# From ionised density fraction to ionised flux fraction

A high-power impulse discharge in argon deposits aluminium on a flat substrate. Optical absorption in front of the substrate gives the density $n_i$ of Al⁺ and the density $n_n$ of neutral Al. The ionised density fraction is

$$f=\frac{n_i}{n_i+n_n},$$

and its value is 10 %. The quantity wanted is the ionised flux fraction

$$F=\frac{\Gamma_i}{\Gamma_i+\Gamma_n},$$

where $\Gamma$ is the number of Al particles reaching the substrate per area and time. Argon is counted in neither fraction.

The model covers an interval of the pulse in which densities and temperatures are constant. Its assumed parameters are:

- electron temperature, as an energy: $k_BT_e=$ 3 eV
- temperature of the Al neutrals: $T_n=$ 1000 K
- total Al density $n_i+n_n$: 10¹⁸ m⁻³

All ions are singly charged. Every arriving Al atom or ion sticks, and none is sputtered off again. The mass of an Al atom is $M=$ 26.98 amu. The elementary charge is written $q$, and $e$ is the base of natural logarithms.

**Stop and predict.** Is $F$ smaller than $f$, equal to it or larger? Write down your choice and a reason.

## A wrong attempt

*This attempt contains an error, and its answer is wrong.*

1. A flux is a density times an effective speed, so $\Gamma_i=n_iw_i$ and $\Gamma_n=n_nw_n$.
2. Ions and neutrals are the same element in the same place, so $w_i=w_n=w$.
3. The speed cancels:

$$F=\frac{n_iw}{n_iw+n_nw}=f.$$

**Wrong answer:** 10 % of the depositing aluminium arrives as ions.

## The symptom

**Stop and predict.** Keep both densities fixed and make $T_e$ four times as large. What happens to the ion flux, and what happens to the answer above?

The ion flux, derived below, is $e^{-1/2}n_iu_B$ with the Bohm speed $u_B=\sqrt{k_BT_e/M}$. It doubles. The neutral flux stays the same, so the ionised flux fraction must rise. The wrong answer does not move.

The numbers disagree too. The neutral flux of the model is 1.99 × 10²⁰ m⁻² s⁻¹. A flux fraction of 10 % would then require an ion flux of $\Gamma_nf/(1-f)$, which is 2.21 × 10¹⁹ m⁻² s⁻¹. The Bohm flux of the same ions is 1.99 × 10²⁰ m⁻² s⁻¹.

## The faulty line

Line 2 is at fault. Being the same element gives ions and neutrals the same mass, but not the same effective speed. The electric field in front of the substrate accelerates the ions and leaves the neutrals alone. With line 2 gone, the optically measured density fraction can no longer be reported as the fraction of depositing ions.

## The mended derivation

### Neutrals

Let the neutrals have a Maxwellian velocity distribution of density $n_n$. Those with velocity component $w>0$ towards the substrate carry the flux

$$\Gamma_n=n_n\int_0^\infty w\sqrt{\frac{M}{2\pi k_BT_n}}\;e^{-Mw^2/(2k_BT_n)}\,dw=\frac{n_n\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT_n}{\pi M}}.$$

### Ions

**Stop and predict.** Which temperature sets the speed of the ions at the sheath edge, $T_n$ or $T_e$?

Take cold ions, Boltzmann electrons and a collisionless sheath without ionisation. At the sheath edge (subscript $s$) the plasma is neutral, $\sum_j n_{js}=n_{es}$, where $j$ runs over Al⁺ and Ar⁺. Let the potential fall by a small $\varphi$ beyond the edge. Energy conservation and continuity give

$$n_j=n_{js}\left(1+\frac{2q\varphi}{M_ju_j^2}\right)^{-1/2},\qquad n_e=n_{es}\,e^{-q\varphi/(k_BT_e)}.$$

To first order in $\varphi$ the net charge density is

$$q^2\varphi\left(\frac{n_{es}}{k_BT_e}-\sum_j\frac{n_{js}}{M_ju_j^2}\right).$$

A positive sheath requires that the bracket is not negative. The model takes the marginal case in which each species enters at its own Bohm speed, $u_j=\sqrt{k_BT_e/M_j}$. The bracket then vanishes because the edge is neutral. So $T_e$ sets the ion speed.

Two further premises fix the density at the edge:

- The potential drop from the bulk plasma to the edge is $k_BT_e/(2q)$, which brings an ion from rest to its Bohm speed. The Boltzmann relation then lowers the electron density by the factor $e^{-1/2}$.
- The ion mixture has the same composition at the edge as in the bulk, where $n_i$ is measured. The Al⁺ density therefore falls by the same factor.

Hence

$$\Gamma_i=e^{-1/2}\,n_iu_B.$$

### The flux fraction

**Stop and predict.** Divide the two fluxes. Does the mass of aluminium survive?

$$\boxed{F=\frac{1}{1+\dfrac{n_n}{n_i}\,\dfrac{\bar v}{4e^{-1/2}u_B}}}$$

The number $4e^{-1/2}$ is 2.43. Both speeds vary as $M^{-1/2}$, so the mass cancels in their ratio:

$$r=\frac{4e^{-1/2}u_B}{\bar v}=\sqrt{\frac{2\pi T_e}{e\,T_n}},\qquad F=\frac{rf}{1+(r-1)f}.$$

Subtracting $f$ settles the first prediction:

$$F-f=\frac{(r-1)f(1-f)}{1+(r-1)f}.$$

For $0<f<1$ the denominator equals $(1-f)+rf$ and is positive. So $F>f$ exactly when $r>1$, that is, when $4e^{-1/2}u_B>\bar v$. In terms of temperatures the condition is $T_e/T_n>e/(2\pi)$, or 0.433.

## The size of the error

The model gives $u_B=$ 3280 m/s, $\bar v=$ 886 m/s and $r=$ 8.97.

| Share of the depositing Al | Wrong attempt | Mended result |
|---|---:|---:|
| Ions | 10 % | 49.9 % |
| Neutrals | 90 % | 50.1 % |

The wrong report understates the ionised flux fraction by 39.9 percentage points. The mended fraction is 4.99 times the reported one. The ratio of ions to neutrals is wrong by the larger factor $r$, since $F/(1-F)=r\,f/(1-f)$.

## Try the reverse step

**Stop and predict.** At the same temperatures, a flux fraction of 80 % is wanted. Must the density fraction be as high?

Solving $F/(1-F)=r\,f/(1-f)$ for $f$ gives

$$f=\frac{F}{F+r(1-F)}.$$

The required density fraction is 30.8 %, which is lower than the flux fraction because $r>1$.

The mended curve lies above the straight line of the wrong attempt and meets it only at the two ends. Both show the ionised flux fraction $F$ against the density fraction $f$, with $k_BT_e=$ 3 eV and $T_n=$ 1000 K held fixed. The vertical line marks the measured density fraction of 10 %, and the horizontal line marks the wanted flux fraction of 80 %, which the mended curve reaches well to the left of the wrong one.

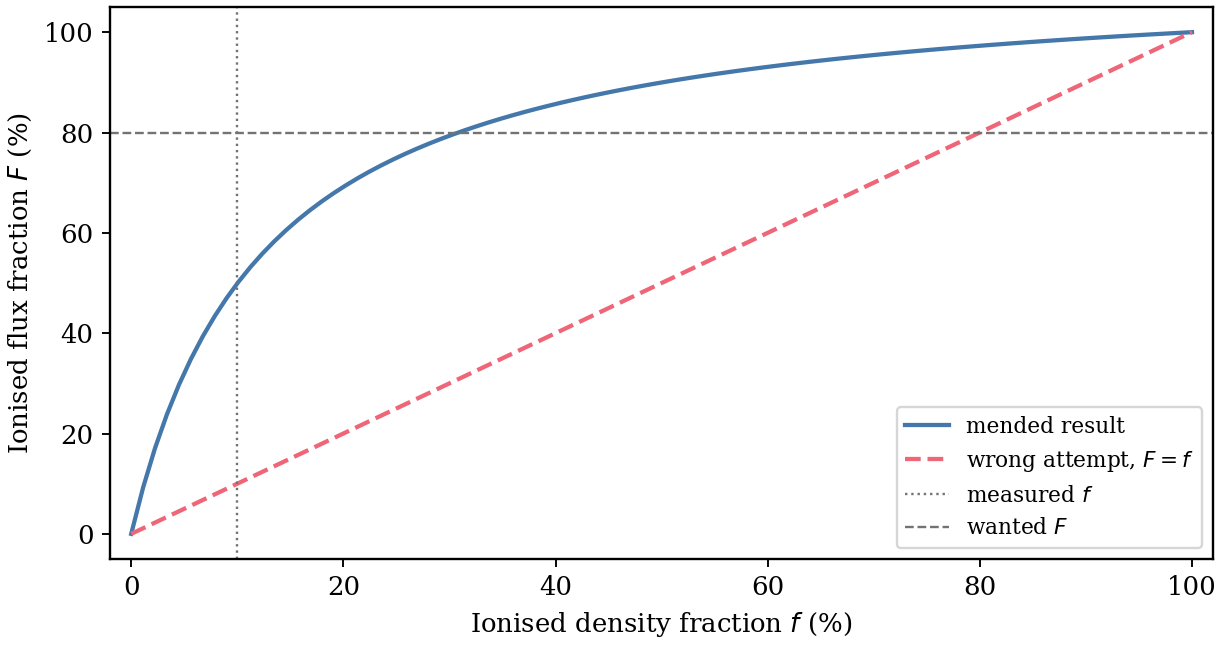

